\section*{Fibre-weave skew: a two-mode model of the differential null}

\subsection*{1. Setting and premises}

A backplane pair of length 25 cm runs over spread-glass cloth. Its two traces see different mixtures of glass and resin. The model represents this difference by two relative effective permittivities, $\varepsilon_1$ and $\varepsilon_2$. The values used below are assumed model parameters, so the numerical results belong to the model pair.

Premises:
\begin{itemize}
\item Both lines have length $L$, no loss and no coupling to each other.
\item Line $j$ has phase velocity $c/n_j$, with $n_j=\sqrt{\varepsilon_j}$ independent of frequency and $c$ the vacuum speed of light.
\item Both lines have the same real characteristic impedance $Z_0$, and every port is terminated in $Z_0$.
\end{itemize}

Phasors carry the time factor $e^{+i\omega t}$, with $\omega=2\pi f$ and $f>0$. The coordinate $z$ runs from the input, $z=0$, to the output, $z=L$.

\subsection*{2. Reduction to two amplitudes}

The velocity and impedance fix the inductance and capacitance per length of line $j$ as $Z_0n_j/c$ and $n_j/(Z_0c)$. The line equations are therefore
\begin{equation}
\frac{dV_j}{dz}=-i\frac{\omega n_j}{c}\,Z_0I_j,\qquad
Z_0\frac{dI_j}{dz}=-i\frac{\omega n_j}{c}\,V_j .
\end{equation}
Let $W_j=V_j-Z_0I_j$. Subtracting the equations gives
\begin{equation}
\frac{dW_j}{dz}=+i\frac{\omega n_j}{c}\,W_j .
\end{equation}
The load imposes $V_j(L)=Z_0I_j(L)$, hence $W_j(L)=0$. This first-order equation then gives $W_j=0$ along the whole line: there is no backward wave.

One forward amplitude per line remains, $a_j=V_j/\sqrt{Z_0}$. With peak phasors, its power is $|a_j|^2/2$. Its equation is
\begin{equation}
\frac{da_j}{dz}=-i\beta_j a_j,\qquad \beta_j=\frac{2\pi f n_j}{c}.
\end{equation}

The power-normalised differential and common amplitudes are
\begin{equation}
a_d=\frac{a_1-a_2}{\sqrt2},\qquad a_c=\frac{a_1+a_2}{\sqrt2}.
\end{equation}
This change of basis is orthogonal, so $|a_d|^2+|a_c|^2=|a_1|^2+|a_2|^2$. Two orthogonal modes require at least two amplitudes. The model is therefore the smallest one that contains both differential transmission and mode conversion.

\subsection*{3. Closed-form solution}

Define the mean and half-difference of the propagation constants,
\begin{equation}
\bar\beta=\frac{\beta_1+\beta_2}{2},\qquad
\delta=\frac{\beta_1-\beta_2}{2}.
\end{equation}
In the new basis,
\begin{equation}
\frac{d}{dz}\begin{pmatrix}a_d\\a_c\end{pmatrix}
=-i\begin{pmatrix}\bar\beta&\delta\\ \delta&\bar\beta\end{pmatrix}
\begin{pmatrix}a_d\\a_c\end{pmatrix}.
\end{equation}
The physical lines are uncoupled, yet the differential and common modes are coupled by $\delta$. This coupling vanishes when $n_1=n_2$.

The matrix is $\bar\beta\,\mathbf 1+\delta X$, where $X$ exchanges the two modes and $X^2=\mathbf 1$. Separating even and odd powers in the exponential series gives
\begin{equation}
\begin{pmatrix}a_d(L)\\a_c(L)\end{pmatrix}
=e^{-i\bar\beta L}
\begin{pmatrix}\cos\delta L&-i\sin\delta L\\-i\sin\delta L&\cos\delta L\end{pmatrix}
\begin{pmatrix}a_d(0)\\a_c(0)\end{pmatrix}.
\end{equation}

Let $\tau_j=Ln_j/c$ be the delay of line $j$. The skew is
\begin{equation}
T=|\tau_1-\tau_2|=\frac{L}{c}\left|\sqrt{\varepsilon_1}-\sqrt{\varepsilon_2}\right|.
\end{equation}
Since $|\delta L|=\pi fT$, a purely differential input gives
\begin{equation}
|S_{dd}|=|\cos(\pi fT)|,\qquad |S_{cd}|=|\sin(\pi fT)|.
\end{equation}
Here $S_{dd}$ is differential transmission and $S_{cd}$ is conversion from differential input to common output. Their squares sum to one, as power conservation requires.

For $T>0$, differential transmission vanishes at
\begin{equation}
f_m=\frac{2m+1}{2T},\quad m=0,1,2,\ldots,\qquad f_0=\frac{1}{2T}.
\end{equation}
At $f_0$ the two lines differ by half a cycle. The opposite input signs become equal output signs, and all the power leaves in the common mode.

\paragraph{Voltage convention.}
Let $V_d=V_1-V_2$ and $V_c=(V_1+V_2)/2$. For $V_c(0)=0$, the inputs are $V_1=V_d(0)/2$ and $V_2=-V_d(0)/2$. Propagating them gives
\begin{equation}
\left|\frac{V_d(L)}{V_d(0)}\right|=|\cos(\pi fT)|,\qquad
\left|\frac{V_c(L)}{V_d(0)}\right|=\frac12|\sin(\pi fT)|.
\end{equation}
The factor $1/2$ comes from the voltage definitions. The conversion amplitude $|\sin(\pi fT)|$ refers to power-normalised modes.

\subsection*{4. Numbers for the model pair}

Take the assumed values $\varepsilon_1=3.4$ and $\varepsilon_2=3.5$. The delays are $\tau_1=1.5377$ ns and $\tau_2=1.5601$ ns. Hence
\begin{equation}
T=22.4\ \mathrm{ps},\qquad
f_0=22.3\ \mathrm{GHz}.
\end{equation}
At $f_0$ the lines contain 34.25 and 34.75 wavelengths, which differ by one half.

\begin{center}
\begin{tabular}{cccc}
$f/f_0$ & $f$ (GHz) & $|S_{dd}|$ & $|S_{cd}|$\\ \hline
$1/4$ & 5.57 & 0.924 & 0.383\\
$1/2$ & 11.1 & 0.707 & 0.707\\
$3/4$ & 16.7 & 0.383 & 0.924\\
$1$ & 22.3 & 0 & 1\\
$2$ & 44.5 & 1 & 0
\end{tabular}
\end{center}

At a drive frequency of 14 GHz,
\begin{equation}
|S_{dd}|=0.551,\qquad |S_{cd}|=0.835.
\end{equation}
The differential insertion loss, $-20\log_{10}|S_{dd}|$, is 5.18 dB. The common mode receives 69.7\% of the input power, more than remains in the differential mode. This loss is conversion, because neither line absorbs power.

The conversion of differential into common-mode power is plotted against frequency as $|S_{dd}|^2$ and $|S_{cd}|^2$, for the model pair with $L=25$ cm, $\varepsilon_1=3.4$ and $\varepsilon_2=3.5$. The two fractions are equal at $f_0/2$, and the drive frequency of 14 GHz lies above this crossing, where the common mode carries the larger share. At $f_0$ all the power is in the common mode, and at $2f_0$ it has returned to the differential mode.

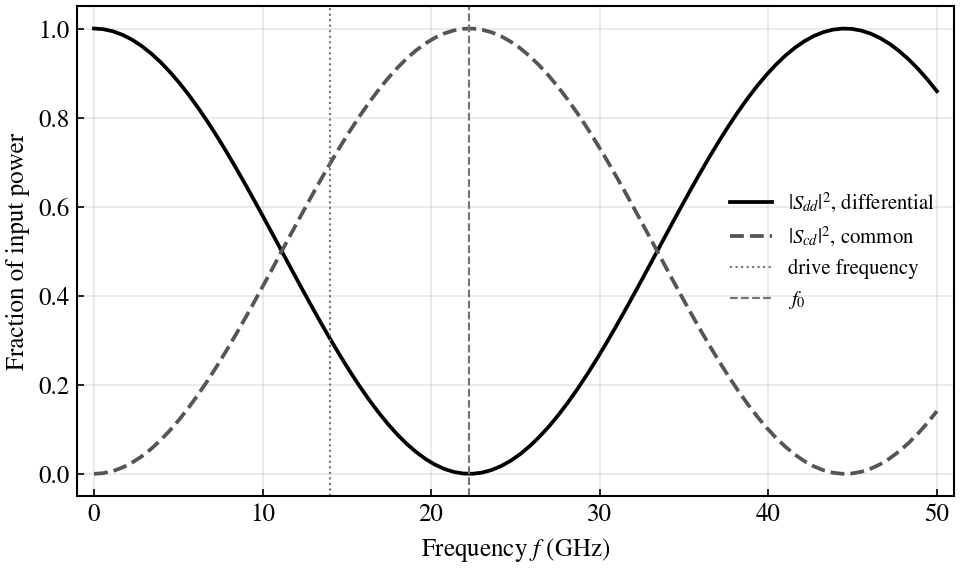

\subsection*{5. The same result in time}

Apply a differential step $a_d(0,t)=u(t)$, where $u$ is the unit step, with no common input. Each line delays its own part, so
\begin{align}
a_d(L,t)&=\tfrac12\left[u(t-\tau_1)+u(t-\tau_2)\right],\\
a_c(L,t)&=\tfrac12\left[u(t-\tau_1)-u(t-\tau_2)\right].
\end{align}
The differential edge arrives as two half-steps separated by $T$. Between them, the common output is a pulse of magnitude $1/2$ and duration $T$. For the assumed permittivities line 1 is faster, so this pulse is positive.

\subsection*{6. Comparison with the general statement}

Now let $n_1$ and $n_2$ vary along the pair, while both characteristic impedances remain $Z_0$ at every $z$. The argument for $W_j=0$ still holds, because it did not use constant $n_j$. Integration of the forward-wave equation gives
\begin{equation}
a_j(L)=e^{-i\omega\tau_j}a_j(0),\qquad
\tau_j=\frac1c\int_0^L n_j(z)\,dz .
\end{equation}
For a differential input, the output amplitudes are
\begin{align}
S_{dd}&=\frac{e^{-i\omega\tau_1}+e^{-i\omega\tau_2}}2
=e^{-i\omega(\tau_1+\tau_2)/2}\cos\frac{\omega(\tau_1-\tau_2)}2,\\
S_{cd}&=\frac{e^{-i\omega\tau_1}-e^{-i\omega\tau_2}}2
=-i e^{-i\omega(\tau_1+\tau_2)/2}\sin\frac{\omega(\tau_1-\tau_2)}2 .
\end{align}
The magnitudes are again $|\cos(\pi fT)|$ and $|\sin(\pi fT)|$, now with
\begin{equation}
T=\frac1c\left|\int_0^L\left[n_1(z)-n_2(z)\right]dz\right|.
\end{equation}
For constant $n_j$ this integral reduces to the skew of the uniform pair. Two pairs with the same $T$ therefore have the same transmission and conversion magnitudes, whatever their permittivity profiles. The uniform two-mode model reproduces the general magnitudes when $|n_1-n_2|=cT/L$.

\paragraph{One exchange.}
Let the lines exchange their permittivities at $z=xL$, with $0\le x\le1$. The first section contributes $xL(n_1-n_2)$ to the integral and the second contributes $-(1-x)L(n_1-n_2)$. Hence
\begin{equation}
T_x=|2x-1|\,T .
\end{equation}
For $x=0.3$, the skew is 8.98 ps and the first null moves to 55.7 GHz. At $x=1/2$ the skew is zero and the differential null disappears.

\paragraph{Periodic exchange.}
Let the index difference be $(n_1-n_2)\cos(2\pi z/P)$, where $n_1$ and $n_2$ denote the values at $z=0$. Integration gives
\begin{equation}
T_P=T\,\frac{P}{2\pi L}\left|\sin\frac{2\pi L}{P}\right|
\le\frac{P}{2\pi c}|n_1-n_2| .
\end{equation}
The bound does not contain $L$: successive half-periods contribute with opposite signs. For an assumed period $P=3$ cm, the skew is 0.371 ps.

\subsection*{7. Problems with solutions}

\paragraph{Problem 1.}
Keep $\varepsilon_1=3.4$ and let $\varepsilon_2\ge\varepsilon_1$. Find the largest $\varepsilon_2$ for which the uniform pair has no null below 40 GHz.

\emph{Solution.} Let $f_t$ be the stated frequency. The condition $1/(2T)\ge f_t$ gives
\begin{equation}
\sqrt{\varepsilon_2}-\sqrt{\varepsilon_1}\le\frac{c}{2Lf_t},
\qquad
\varepsilon_{2,\max}=\left(\sqrt{\varepsilon_1}+\frac{c}{2Lf_t}\right)^2 .
\end{equation}
The result is $\varepsilon_{2,\max}=3.456$, a permittivity difference of 0.0555.

\paragraph{Problem 2.}
Find the extra length of line 1 that removes the skew of the uniform pair in Section 4. The added section has permittivity $\varepsilon_1$ and impedance $Z_0$.

\emph{Solution.} Equal delays require $n_1(L+\Delta L)=n_2L$, so
\begin{equation}
\Delta L=L\left(\sqrt{\frac{\varepsilon_2}{\varepsilon_1}}-1\right)
=3.65\ \mathrm{mm}.
\end{equation}
Both delays then equal $\tau_2$. Under the stated premises, $|S_{dd}|=1$ and $S_{cd}=0$ at every frequency.